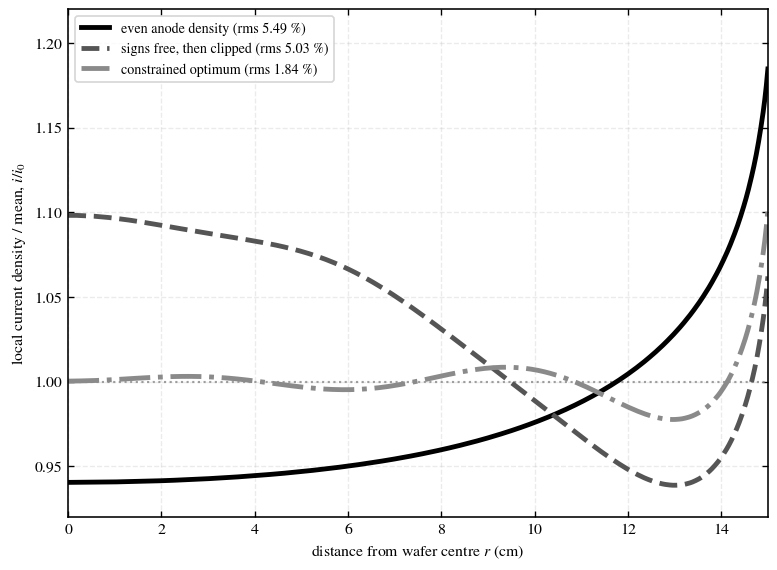

The curves show copper plating on a 30 cm wafer, calculated with linearised kinetics. A thin metal seed film, contacted at its edge, carries the current, and six ring anodes face it. For the dashed curve, ring currents were first optimised with negative values allowed; the negatives were then set to zero and the rest rescaled.

**1. Which setting best gives a test chip at 12 cm the mean current?**

The one nearest the dotted line there: the solid curve, just after it crosses from deficit to excess.

**2. Which suits a chip at the very rim?**

The dashed one. Its excess at 15 cm is about 6%, a third of the solid curve's. The price is paid at the centre.

**3. If the outer 1 cm is discarded, which setting has the smallest spread?**

Subtract lowest from highest up to 14 cm. Solid gives 1.07 − 0.94 = 0.13, dashed 1.10 − 0.94 = 0.16. Dash-dot wins clearly, its spread set by the trough and the hump before it.

**4. Could other ring currents flatten the curve at the rim?**

No. The insulating side wall permits no radial field in the electrolyte there, so total current, film resistance and reaction kinetics fix the final slope, at 0.32 per cm in this model. The anodes can only shift the level at which it is reached.